\section*{Convergence radius of the polarisation series for two delta wells}

\textbf{Problem.} An electron in a one-dimensional semiconductor channel is bound by two identical traps, A at $x=0$ and B at $x=d$, modelled as delta wells:
\begin{equation}
H(\zeta)=-\frac{\hbar^2}{2m}\frac{d^2}{dx^2}-g\,\delta(x)-\zeta g\,\delta(x-d).
\end{equation}
The assumed model parameters are $m=0.2\,m_e$ and $g=0.2$~eV\,nm, and the separation is $d=10$~nm. The polarisation series is the Rayleigh--Schr\"odinger expansion $E(\zeta)=\sum_n E_n\zeta^n$ about the bound state of well A, with no symmetry imposed. The symmetric double well is $\zeta=1$. Find (a) the energies $E_g$ and $E_u$ of its symmetric and antisymmetric states, (b) the convergence radius $\rho$ of the series and its sum at $\zeta=1$, and (c) the order at which the series has collected half of the exchange energy.

\subsection*{(a) The two levels}

\textbf{Student.} The unperturbed state sits on A, but the eigenstates at $\zeta=1$ are shared equally between the wells. How can a power series get from one to the other?

\textbf{Lecturer.} The eigenvalue condition will decide that. Take as units of length and energy
\begin{equation}
\ell=\frac{\hbar^2}{mg}=1.90\ \mathrm{nm},\qquad
\varepsilon=\frac{g}{\ell}=105.0\ \mathrm{meV},
\end{equation}
and put $R=d/\ell=5.249$ and $s=e^{-R}=0.00525$. Our expansions are for large $R$, and $O(s^k)$ may contain powers of $R$.

With $y=x/\ell$, a bound state of energy $E=-\varepsilon\kappa^2/2$ is $\psi=c_Ae^{-\kappa|y|}+c_Be^{-\kappa|y-R|}$. Its slope must jump by $-2\psi(0)$ at A and by $-2\zeta\psi(R)$ at B, so
\begin{equation}
\kappa c_A=c_A+c_Be^{-\kappa R},\qquad
\kappa c_B=\zeta\left(c_Ae^{-\kappa R}+c_B\right).
\end{equation}
Set the determinant to zero and write $\kappa=1+u$:
\begin{equation}\label{eq:sec}
u(1+u-\zeta)=\zeta s^2e^{-2Ru},\qquad E=-\frac{\varepsilon}{2}(1+u)^2 .
\end{equation}
The series follows the root that starts at $u=0$, with $E_0=-\varepsilon/2$. At $\zeta=1$ the condition becomes $u=\pm se^{-Ru}$, where the upper sign has $c_A=c_B$. One iteration gives $u=\pm s-Rs^2+O(s^3)$, and hence
\begin{equation}\label{eq:levels}
E_{g,u}=-\frac{\varepsilon}{2}\mp\varepsilon s+\left(R-\tfrac{1}{2}\right)\varepsilon s^2+O(\varepsilon s^3).
\end{equation}
We call the mean $\bar E=(E_g+E_u)/2$ the Coulomb energy, and the leading half-splitting $J=\varepsilon s=0.551$~meV the exchange energy. Solving $u=\pm se^{-Ru}$ numerically gives $E_g=-53.032$~meV, $E_u=-51.928$~meV and $\bar E=-52.480$~meV.

\subsection*{(b) The radius}

\textbf{Student.} Those levels are distinct. What is there to stop the series from converging?

\textbf{Lecturer.} They meet at complex $\zeta$. Taken separately, the wells have levels $-\varepsilon/2$ and $-\varepsilon\zeta^2/2$, which cross at $\zeta=1$. When $u$ and $1-\zeta$ are both of order $s$, the leading terms of \eqref{eq:sec} are $u(u+1-\zeta)=s^2$ and $E=E_0-\varepsilon u$. The two roots describe an avoided crossing,
\begin{equation}\label{eq:two}
E_\mp=E_0+a(1-\zeta)\mp\sqrt{a^2(1-\zeta)^2+J^2},
\end{equation}
with $a=\varepsilon/2=52.5$~meV. The square root has branch points at $\zeta=1\pm iJ/a$, whose modulus is
\begin{equation}\label{eq:rhotwo}
\sqrt{1+J^2/a^2}\simeq1+\frac{J^2}{2a^2}=1+2s^2=1.000055.
\end{equation}

\textbf{Student.} I don't accept that as the radius. You located the branch points to order $s$ and then quoted their modulus to order $s^2$. A real shift of order $s^2$ would count just as much.

\textbf{Lecturer.} It would, and there is one. Equation \eqref{eq:rhotwo} belongs to a linear crossing with constant coupling, whereas the right side of \eqref{eq:sec} varies with $\zeta$ and $u$. To go further, solve \eqref{eq:sec} for $\zeta$:
\begin{equation}\label{eq:Z}
\zeta=Z(u)=\frac{u(1+u)}{u+s^2e^{-2Ru}}.
\end{equation}
Two roots merge where $Z'(u)=0$, that is, where
\begin{equation}\label{eq:stat}
u^2+s^2e^{-2Ru}\left[1+2u+2Ru(1+u)\right]=0 .
\end{equation}
For $|u|$ of order $s$, expanding the logarithm of \eqref{eq:Z} gives
\begin{equation}\label{eq:log}
\ln Z=\left(u-\frac{s^2}{u}\right)+\left(2Rs^2-\frac{u^2}{2}+\frac{s^4}{2u^2}\right)+O(s^3).
\end{equation}
The first bracket is stationary at $u=\pm is$. The second moves these points by $O(s^2)$, which changes the stationary value by $O(s^3)$. Inserting $u=\pm is$ therefore yields $\ln\zeta_\pm=\pm2is+2Rs^2+O(s^3)$, or
\begin{equation}\label{eq:branch}
\zeta_\pm=1+2(R-1)s^2\pm2is+O(s^3).
\end{equation}
The imaginary part is still $\pm J/a$, but with your real shift the modulus becomes
\begin{equation}\label{eq:rho}
|\zeta_\pm|=1+2Rs^2+O(s^3)\simeq1+R\,\frac{J^2}{2a^2}=1.000289.
\end{equation}
The excess over 1 is $R$ times that in \eqref{eq:rhotwo}. Solving \eqref{eq:stat} numerically gives $\zeta_\pm=1.000234\pm0.010498\,i$, with modulus $1.000289$.

\textbf{Student.} That is one pair of singularities. Why couldn't another lie closer to the origin?

\textbf{Lecturer.} Look at the circle $u=se^{i\theta}$. There \eqref{eq:log} reads
\begin{equation}\label{eq:circle}
\ln Z=2Rs^2+i\left(2s\sin\theta-s^2\sin2\theta\right)+O(s^3),
\end{equation}
so the minimum $\rho_0$ of $|Z|$ on the circle is also $1+2Rs^2+O(s^3)$. Numerically, $\rho_0=1.000280$. Now write \eqref{eq:sec} as
\begin{equation}
u(1+u)-\zeta\left(u+s^2e^{-2Ru}\right)=0 .
\end{equation}
For $|\zeta|<\rho_0$ the first term exceeds the second in modulus all round the circle, and it has a single zero inside. By Rouch\'e's theorem the equation has one simple root inside, which is therefore analytic in $\zeta$. Thus $\rho\ge\rho_0>1$.

Near $\zeta=1$ this root is one of the two in \eqref{eq:two}, which merge at $\zeta_\pm$, and \eqref{eq:stat} has no other small solutions. The energy inherits the singularity because $dE/du\neq0$ there. Hence $\rho=|\zeta_\pm|$.

\textbf{Student.} So the series converges at $\zeta=1$. To which level?

\textbf{Lecturer.} To the one whose root lies inside the circle. The symmetric root is positive, so $u=se^{-Ru}<s$. The antisymmetric root is negative, so $|u|=se^{R|u|}>s$. The sum is $E_g$.

\subsection*{(c) The order at which exchange appears}

\textbf{Student.} But the first-order energy is $-g$ times the unperturbed probability density at B, which is $E_1=-\varepsilon s^2=-0.00289$~meV. How do terms of order $s^2$ produce $J$, which is of order $s$?

\textbf{Lecturer.} By their number. Take Cauchy's formula for $E_n$ with $n\ge1$, integrate by parts, and change variable with $dE=-\varepsilon(1+u)\,du$. The contour can be widened to our circle, since $Z^{-n}$ has no pole inside it other than $u=0$:
\begin{equation}\label{eq:coef}
E_n=\frac{1}{2\pi in}\oint\frac{dE}{\zeta^n}
=-\frac{\varepsilon}{2\pi n}\int_{-\pi}^{\pi}u(1+u)\,Z^{-n}\,d\theta .
\end{equation}
Let $s\to0$ at fixed $t=nJ/a$, where $J/a=2e^{-R}$. By \eqref{eq:circle}, $Z^{-n}\to e^{-it\sin\theta}$, and \eqref{eq:coef} becomes Bessel's integral for the function $\mathcal J_1$:
\begin{equation}\label{eq:bessel}
E_n\simeq-\frac{J}{n}\,\mathcal J_1(t)=-\varepsilon s^2\,\frac{2\mathcal J_1(t)}{t}.
\end{equation}
In the same limit the partial sum $S_N=\sum_{n=0}^NE_n$ turns into an integral. Since $\bar E-E_0$ is of order $sJ$ by \eqref{eq:levels},
\begin{equation}\label{eq:frac}
S_N\simeq\bar E-J\,f\!\left(\frac{NJ}{a}\right),\qquad
f(t)=\int_0^t\frac{\mathcal J_1(\tau)}{\tau}\,d\tau .
\end{equation}
The collected fraction $f$ of the exchange energy starts as $t/2$ and tends to 1. The table compares the coefficients from \eqref{eq:coef} with their limit \eqref{eq:bessel}.

\begin{center}
\begin{tabular}{rcccc}
\hline
$n$ & $t$ & $-E_n/(\varepsilon s^2)$ & $2\mathcal J_1(t)/t$ & $f(t)$\\
\hline
1 & 0.0105 & 1.000 & 1.000 & 0.005\\
10 & 0.105 & 0.996 & 0.999 & 0.052\\
100 & 1.05 & 0.846 & 0.868 & 0.502\\
200 & 2.10 & 0.515 & 0.541 & 0.877\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} The third and fourth columns drift apart.

\textbf{Lecturer.} The limit dropped the real part of \eqref{eq:circle}, which contributes a factor $e^{-2nRs^2}\simeq\rho^{-n}$. At $n=100$ that factor is $0.971$, and restoring it changes $0.868$ to $0.844$.

\textbf{Student.} Still, if I stopped after a few orders, I would think the series had settled at the Coulomb energy.

\textbf{Lecturer.} On the scale of $J$ it would look so. For $N\ll a/J=95.2$, each order adds about $-\varepsilon s^2=-J^2/(2a)$, and \eqref{eq:levels} gives
\begin{equation}
\bar E-S_N\simeq\left(N+R-\tfrac{1}{2}\right)sJ .
\end{equation}
The second-order sum lies $0.0196$~meV below $\bar E$, yet it is still $0.532$~meV above $E_g$. Half of the exchange energy is collected when $f(t)=1/2$, that is, at $t=1.05$. To leading order in $s$ this is
\begin{equation}
N_{1/2}=1.05\,\frac{a}{J}\approx100.
\end{equation}
The model's series thus has radius $\rho=1.000289$ and converges at $\zeta=1$ to $E_g=-53.032$~meV, but it takes about $100$ orders to get halfway there from the Coulomb energy.

A plateau near the Coulomb energy $\bar E$ fills the first orders when the partial sum $S_N$, in its limiting form \eqref{eq:frac}, is plotted against $N$ on a logarithmic axis for $d=10$ nm, where $J=0.551$ meV. The curve then falls through the halfway point at $N_{1/2}\approx100$, overshoots $E_g$, and settles on it in damped oscillations.

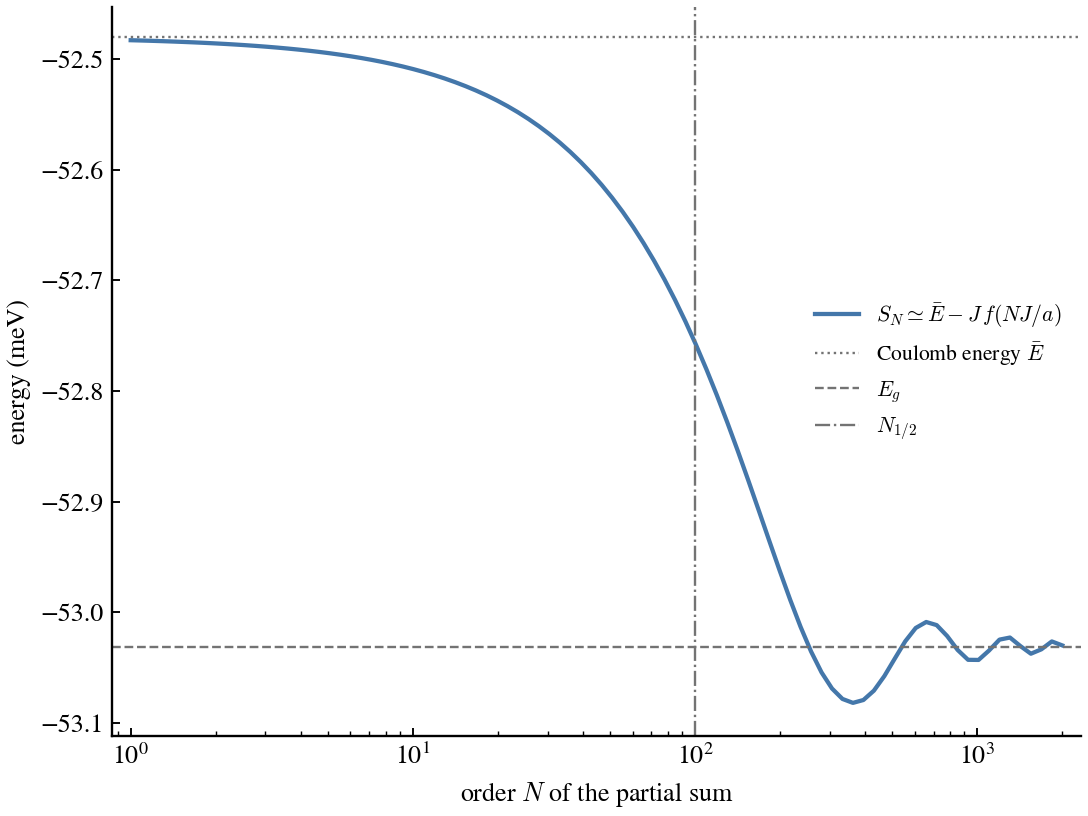

